# Why does the order parameter grow after a critical quench, and where does the limiting fluctuation–dissipation ratio come from?

A system with a non-conserved order parameter (model A) is quenched from a disordered state to its critical point. I have read that a small initial order parameter then *grows* as $m\propto m_0t^{\theta'}$, although its equilibrium value is zero, and that the fluctuation–dissipation ratio tends to a number $X_\infty\neq1$.

How are the exponents $\theta$, $\theta'$ and $\lambda_c$ related? How does one obtain $\theta$ and $X_\infty$ to one loop, and what do the formulas give for an Ising-type adlayer on Ni(100)?

---

## Answer

The relations between the exponents follow from scaling and a short-time expansion. The one-loop values follow from a single term: the long-wavelength fluctuations that have not yet built up leave a negative mass term $-\theta/t$ in the equation of motion.

### 1. Premises and conventions

**Dynamics.** The order parameter $\phi_\alpha(\mathbf x,t)$, $\alpha=1,\dots,N$, lives in infinite $d$-dimensional space and has wave numbers below a cutoff $\Lambda$. In units of $k_BT$ its free energy is

$$\mathcal H=\int d^dx\left[\frac12(\nabla\phi)^2+\frac r2\phi^2+\frac g{24}(\phi^2)^2\right],\qquad g>0. \tag{1}$$

In a field $h_\alpha$ it obeys the Langevin equation

$$\partial_t\phi_\alpha=\nabla^2\phi_\alpha-r\phi_\alpha-\frac g6\phi^2\phi_\alpha+h_\alpha+\xi_\alpha, \tag{2}$$

with Gaussian noise of zero mean and covariance

$$\langle\xi_\alpha(\mathbf x,t)\,\xi_\beta(\mathbf x',t')\rangle=2\delta_{\alpha\beta}\,\delta(\mathbf x-\mathbf x')\,\delta(t-t').$$

The kinetic coefficient $D$ has been absorbed into $t$, which therefore has the dimension of a length squared. For $h=0$ the stationary weight is $e^{-\mathcal H}$.

**Quench.** The initial field is Gaussian and independent of the noise. It has a uniform mean $m_0$ in component 1 and covariance $\Delta\,\delta_{\alpha\beta}\,\delta(\mathbf x-\mathbf x')$. For $t>0$ the parameter $r$ has its critical value. We work to linear order in $m_0$, so the limit $m_0\to0$ precedes the limit of long times.

**Observables.** Let $m(t)=\langle\phi_1\rangle$. For $t>s$ and $m_0=h=0$, let $R_q(t,s)$ and $C_q(t,s)$ be the spatial Fourier transforms of $\delta\langle\phi_1(\mathbf x,t)\rangle/\delta h_1(\mathbf 0,s)$ and $\langle\phi_1(\mathbf x,t)\phi_1(\mathbf 0,s)\rangle$. Write $\int_q=\int d^dq/(2\pi)^d$. The fluctuation–dissipation ratio and its limit are

$$X_q(t,s)=\frac{R_q(t,s)}{\partial_sC_q(t,s)},\qquad X_\infty=\lim_{s\to\infty}\lim_{t\to\infty}X_{q=0}(t,s). \tag{3}$$

In equilibrium the fluctuation–dissipation theorem gives $X_q=1$.

**Dynamic scaling.** At late times there is one growing length, proportional to $t^{1/z}$. The equilibrium critical susceptibility varies as $q^{-2+\eta}$ and is a time integral of $R_q$, so $R_q$ scales as a length to the power $2-\eta-z$. When $s$ and $t-s$ are long compared with microscopic times, we therefore take

$$R_q(t,s)=t^{a}\,F\!\left(qt^{1/z},\,s/t\right),\qquad a=\frac{2-z-\eta}{z}. \tag{4}$$

**Short-time expansion.** Seen from a much later time, a long-wavelength perturbation at time $s$ acts like a perturbation of the initial state, multiplied by a continuous amplitude $b(s)$:

$$R_q(t,s)\simeq b(s)\,R_q(t,0)\qquad(s\ll t,\quad qs^{1/z}\ll1). \tag{5}$$

Equations (4) and (5) are premises. Sections 3 to 6 also assume weak coupling and $d=4-\epsilon$ with small $\epsilon>0$, and work to first order in $\epsilon$.

### 2. Relations between the exponents

Put $y=qt^{1/z}$ and compare the times $s$ and $\kappa s$. Equations (4) and (5) give

$$\frac{b(\kappa s)}{b(s)}=\frac{F(y,\kappa s/t)}{F(y,s/t)}.$$

The left side is independent of $t$, while $s$ enters the right side through $s/t$. The ratio is therefore independent of $s$. A continuous function with this property is a power, $b(s)\propto s^{-\theta}$, and this defines $\theta$. It follows that $F(y,s/t)\simeq(t/s)^\theta f(y)$ for $s\ll t$. We take $f$ to be finite and nonzero at $y=0$, with a finite, nonzero integral over $d^dy$. Inserting this form in (5) gives

$$R_q(t,0)\propto t^{a+\theta}f(qt^{1/z}). \tag{6}$$

**Initial slip.** By (2), a uniform pulse $h_1=m_0\,\delta(t)$ shifts the initial field by $m_0$. To linear order, then, $m(t)=m_0R_0(t,0)$, and (6) gives

$$\boxed{m(t)\propto m_0\,t^{\theta'},\qquad\theta'=\theta+\frac{2-z-\eta}{z}.} \tag{7}$$

**Autocorrelation.** Define $\lambda_c$ by $A(t)=\langle\phi_1(\mathbf x,t)\phi_1(\mathbf x,0)\rangle\propto t^{-\lambda_c/z}$ at $m_0=0$. For a Gaussian variable $v$ of zero mean and variance $\Delta$, integration by parts gives $\langle v\,G(v)\rangle=\Delta\langle G'(v)\rangle$. The field at time $t$ is a functional of the Gaussian initial field, and its mean derivative with respect to that field is $R_q(t,0)$. Hence $C_q(t,0)=\Delta R_q(t,0)$ and

$$A(t)=\Delta\int_qR_q(t,0)\propto t^{\theta'-d/z}\int d^dy\,f(y).$$

Comparing the exponents gives

$$\boxed{\lambda_c=d-z\theta'.} \tag{8}$$

### 3. The first-order equation of motion

For $g=0$ the critical point is $r=0$. Each Fourier mode then relaxes independently, with $R^{(0)}_q(t,s)=e^{-q^2(t-s)}$. Adding the contributions of the noise and of the initial field gives

$$C^{(0)}_q(t,s)=2\int_0^sd\tau\,e^{-q^2(t+s-2\tau)}+\Delta e^{-q^2(t+s)}=\frac{e^{-q^2(t-s)}-e^{-q^2(t+s)}}{q^2}+\Delta e^{-q^2(t+s)}. \tag{9}$$

To first order in $g$, averages containing the cubic term are evaluated with this Gaussian field. By Wick's theorem two of the three fields in $\phi^2\phi_\alpha$ are paired with each other. Pairing the two in $\phi^2$ gives $N\langle\phi_1^2\rangle\phi_\alpha$, and pairing either of them with $\phi_\alpha$ gives $2\langle\phi_1^2\rangle\phi_\alpha$ in total. To this order $R$ and $C$ are thus those of the linear equation

$$\partial_t\phi_q=-\left[q^2+M(t)\right]\phi_q+h_q+\xi_q,\qquad M(t)=r+\frac{N+2}{6}\,g\int_qC^{(0)}_q(t,t). \tag{10}$$

The mass term $M(t)$ is independent of $q$ and local in time. It leaves the coefficients of $\partial_t$ and $q^2$, and the noise strength, unchanged. Consequently $z=2+O(g^2)$ and $\eta=O(g^2)$.

At the critical point the equilibrium susceptibility at $q=0$ diverges, which requires $M(\infty)=0$. This fixes $r=-\frac{N+2}{6}g\int_qq^{-2}$. Subtracting this stationary part leaves

$$M(t)=-\frac{N+2}{6}\,g\int_q\left(\frac1{q^2}-\Delta\right)e^{-2q^2t}.$$

For $\Lambda^2t\gg1$ the exponential cuts off the integral, and we extend it to all $q$. Use $\int_qe^{-wq^2}=(4\pi w)^{-d/2}$ and $e^{-2q^2t}/q^2=\int_{2t}^\infty dw\,e^{-wq^2}$. For $d>2$ the result is

$$M(t)=-\frac{N+2}{6}\,g\,(8\pi t)^{-d/2}\left[\frac{4t}{d-2}-\Delta\right]. \tag{11}$$

The term in $\Delta$ is smaller than the first by a factor proportional to $\Delta/t$, so it drops out at late times. Setting $d=4-\epsilon$ in the rest gives

$$M(t)=-\frac{N+2}{12\,t}\left[\frac{g\,t^{\epsilon/2}}{16\pi^2}\right]\bigl[1+O(\epsilon)\bigr]. \tag{12}$$

The negative sign explains the growth. The critical value of $r$ is negative and cancels the restoring force of the full equilibrium fluctuations. At time $t$ the modes with $q\lesssim t^{-1/2}$ have not reached their equilibrium variance, so the cancellation is incomplete and the uniform mode is amplified.

### 4. The coupling at late times

The square bracket in (12) is a dimensionless coupling at the length $\sqrt t$. By (9), modes with $q\gg t^{-1/2}$ have equilibrated, so we eliminate them with the static renormalisation group of (1).

Take a uniform slow field $\phi$ and integrate out the shell $\Lambda e^{-d\ell}<q<\Lambda$. In this background one fluctuation mode has stiffness $q^2+g\phi^2/2$, and the $N-1$ transverse modes have stiffness $q^2+g\phi^2/6$. Here $r=O(g)$ is omitted because it changes the quartic term at order $g^3$. The Gaussian integral adds to the free-energy density

$$\frac12\int_{\rm shell}\left[\ln\!\left(q^2+\frac{g\phi^2}{2}\right)+(N-1)\ln\!\left(q^2+\frac{g\phi^2}{6}\right)\right].$$

Expanding the logarithms, the quartic term is

$$-\frac{g^2(\phi^2)^2}{4}\left[\frac14+\frac{N-1}{36}\right]\int_{\rm shell}\frac1{q^4}=-\frac{N+8}{144}\,g^2(\phi^2)^2\int_{\rm shell}\frac1{q^4}.$$

With the angular factor taken at $d=4$, the shell integral is $\Lambda^{-\epsilon}d\ell/(8\pi^2)$. Comparison with $g(\phi^2)^2/24$ gives $\delta g=-(N+8)g^2\Lambda^{-\epsilon}d\ell/(48\pi^2)$. Rescaling lengths to restore the cutoff, with the gradient term held fixed, multiplies $g$ by $e^{\epsilon\,d\ell}$. For $u=g\Lambda^{-\epsilon}/(16\pi^2)$ the flow is therefore

$$\frac{du}{d\ell}=\epsilon u-\frac{N+8}{3}u^2, \tag{13}$$

with the solution

$$u(\ell)=\frac{u^*}{1+\left[u^*/u(0)-1\right]e^{-\epsilon\ell}},\qquad u^*=\frac{3\epsilon}{N+8}.$$

The bracket in (12) equals $u(0)e^{\epsilon\ell}$ at $e^\ell=\Lambda\sqrt t$, which is the solution of (13) without its quadratic term. Eliminating the equilibrated modes replaces it by the full $u(\ell)$. A constant factor in the choice of $e^\ell$ changes $u$ at order $\epsilon u$ or $u^2$, beyond the order kept.

As $t\to\infty$ the coupling tends to $u^*$, whatever its positive starting value. Hence

$$M(t)\simeq-\frac{(N+2)u^*}{12\,t}=-\frac{(N+2)\,\epsilon}{4(N+8)}\,\frac1t. \tag{14}$$

### 5. The initial-slip exponent

The response of the linear equation (10) is

$$R_q(t,s)=\exp\left[-q^2(t-s)-\int_s^td\tau\,M(\tau)\right]. \tag{15}$$

With (14), the integral of $M$ is proportional to $\ln(t/s)$. Since $u^*$ is of order $\epsilon$, section 3 gives $z=2+O(\epsilon^2)$ and $\eta=O(\epsilon^2)$, so $a=O(\epsilon^2)$. Comparison with $F\simeq(t/s)^\theta f$ then identifies the coefficient of the logarithm with $\theta$:

$$R_q(t,s)=\left(\frac ts\right)^{\theta}e^{-q^2(t-s)},\qquad\boxed{\theta=\frac{N+2}{4(N+8)}\,\epsilon+O(\epsilon^2).} \tag{16}$$

Equation (14) now reads $M(t)\simeq-\theta/t$. For $s\ll t$ and $q^2s\ll1$, the response (16) factorises as required by (5).

The parts of $M$ left out of (14) decay faster than $1/t$: the term in $\Delta$ by a further factor $1/t$, and the transient of $u(\ell)$ by a further factor $t^{-\epsilon/2}$. Their time integrals converge at large $t$. They therefore change the amplitude of $R_q(t,0)$ and leave its exponent unchanged.

Equations (7) and (8) now give

$$\theta'=\theta+O(\epsilon^2),\qquad\lambda_c=d-\frac{N+2}{2(N+8)}\,\epsilon+O(\epsilon^2). \tag{17}$$

The exponent $\theta'$ is positive, so a small initial order parameter grows.

### 6. The fluctuation–dissipation ratio

Equation (10) is linear, and the noise after time $s$ is independent of $\phi(s)$. The correlation function is therefore

$$C_q(t,s)=R_q(t,s)\,S_q(s),\qquad S_q(s)=\Delta R_q(s,0)^2+2\int_0^sd\tau\,R_q(s,\tau)^2, \tag{18}$$

where $S_q(s)=C_q(s,s)$ is the equal-time structure factor. Differentiating (15) and the expression for $S_q$ gives

$$\partial_sR_q(t,s)=\left[q^2+M(s)\right]R_q(t,s),\qquad\frac{dS_q}{ds}=2-2\left[q^2+M(s)\right]S_q.$$

The product rule applied to (18) then yields

$$\frac1{X_q}=\frac{\partial_sC_q(t,s)}{R_q(t,s)}=2-\left[q^2+M(s)\right]S_q(s). \tag{19}$$

At this order the ratio is independent of $t$. For $q^2s\gg1$ we have $S_q\to1/q^2$ and $M/q^2\to0$, so $X_q\to1$. These modes obey the fluctuation–dissipation theorem.

The mode $q=0$ does not meet that condition at any time. For $\theta<1/2$, equations (16) and (18) give

$$S_0(s)\simeq2\int_0^sd\tau\left(\frac s\tau\right)^{2\theta}=\frac{2s}{1-2\theta}. \tag{20}$$

The initial term in (18), and any fixed early interval of the integral, contribute in proportion to $s^{2\theta}$. Relative to (20) they vanish as $s^{2\theta-1}$. Inserting (20) and $M(s)=-\theta/s$ in (19) gives

$$\frac1{X_\infty}=2+\frac{2\theta}{1-2\theta}=\frac{2(1-\theta)}{1-2\theta}.$$

Equation (10) was derived to first order, so we keep the first order in $\theta$, which is $X_\infty=\frac12(1-\theta)$. With (16),

$$\boxed{X_\infty=\frac12\left[1-\frac{N+2}{4(N+8)}\,\epsilon\right]+O(\epsilon^2).} \tag{21}$$

For $g=0$ the uniform mode performs a random walk, with $R_0=1$ and $\partial_sC_0=2$, which gives the leading value $1/2$. The negative mass term lowers the ratio further.

Which modes violate the fluctuation–dissipation theorem at a late time $s$? The plot shows $X_q$ from (19) against $q^2s$, for $g=0$ and expanded to first order in $\theta$, with the value $\theta$ = 0.167 that (16) gives for $N=1$ and $\epsilon=2$. Both curves are close to the equilibrium value 1 for $q^2s\gg1$ and fall once the wavelength exceeds the growing length, $q^2s\lesssim1$, levelling off at $1/2$ without the coupling and at $X_\infty$ = 0.417 with it.

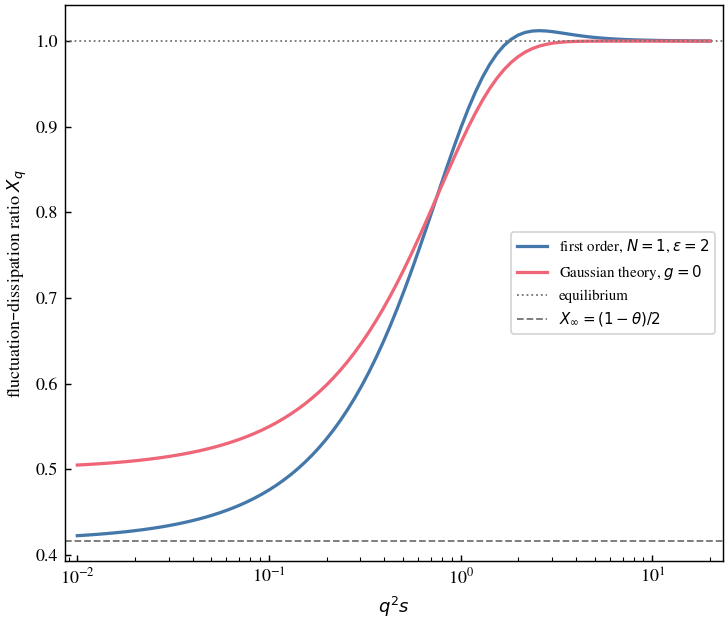

**The local ratio has the same limit.** The response and correlation at one point in space are the integrals of $R_q$ and $C_q$ over $q$. Their ratio satisfies

$$\frac1{X_{\rm loc}(t,s)}=\frac{\int_qR_q(t,s)\,X_q^{-1}}{\int_qR_q(t,s)}.$$

At fixed $s$ and $t\to\infty$, the weight $e^{-q^2(t-s)}$ concentrates at $q=0$. Thus $X_{\rm loc}$ also tends to (21).

**Universality.** The parameters $g$, $\Lambda$ and $\Delta$ have dropped out of (16) and (21). A change of time unit multiplies $R$ and $\partial_sC$ by the same factor, so $D$ cancels from $X$. A change of normalisation $\phi\to c\phi$, $h\to h/c$ multiplies both by $c^2$. To this order, $\theta$ and $X_\infty$ are therefore universal in the sense that $N$ and $d$ determine them within model A.

### 7. Numerical illustration: a model adlayer on Ni(100)

Model the (100) face of a nickel contact as a square array of adsorption sites $(i,j)$. In the c(2×2) state the sites with $i+j$ even are partly occupied, all with the same probability, and the other sites are empty. The partly occupied sites fall into two classes, one with both indices even and one with both odd. In the p(2×2) state one class has a higher occupation than the other.

The order parameter is the coarse-grained difference of the two occupations. A translation by $(1,1)$ exchanges the classes and reverses its sign. The free energy is thus even in a single scalar field, which is the Ising symmetry with $N=1$ and $d=2$.

Assume short-range interactions, a continuous transition, and a terrace much wider than the growing length. Assume also that the adlayer exchanges atoms with a gas, so that no conserved coverage couples to the order parameter and the dynamics is (2). Take an assumed critical temperature $T_c$ = 400 K and an assumed kinetic coefficient $D$ = 10 nm²/s.

As a last premise, truncate (16), (17) and (21) at first order and set $\epsilon=2$, with $z=2$ and $\eta=0$. The numbers below belong to this truncated model.

| Quantity | First-order expression for $N=1$ | Value at $\epsilon=2$ |
|---|---|---|
| $\theta=\theta'$ | $\epsilon/12$ | 0.167 |
| $\lambda_c$ | $d-\epsilon/6$ | 1.67 |
| $X_\infty$ | $\frac12(1-\epsilon/12)$ | 0.417 |

Quench the layer from the c(2×2) state to $T_c$, with a small bias towards one class of sites. Observe it at the laboratory times $t_1$ = 10 s and $t_2$ = 1000 s, both taken to lie in the scaling regime and in the range linear in the bias. Between these times:

- The length $\sqrt{Dt}$ grows from 10 nm to 100 nm.
- The p(2×2) order parameter grows by the factor $(t_2/t_1)^{\theta'}$ = 2.15.
- The correlation with the initial configuration is multiplied by $(t_2/t_1)^{-\lambda_c/2}$ = 0.0215.

Finally, a field measured in energy units is $k_BT_c\,h$, so the response to it is $X\,\partial_sC/(k_BT_c)$. Writing this as $\partial_sC/(k_BT_{\rm eff})$ defines an effective temperature $T_{\rm eff}=T_c/X$. The equilibrated short-wavelength modes have $T_{\rm eff}=T_c$ = 400 K, while the ageing uniform mode has $T_{\rm eff}=T_c/X_\infty$ = 960 K.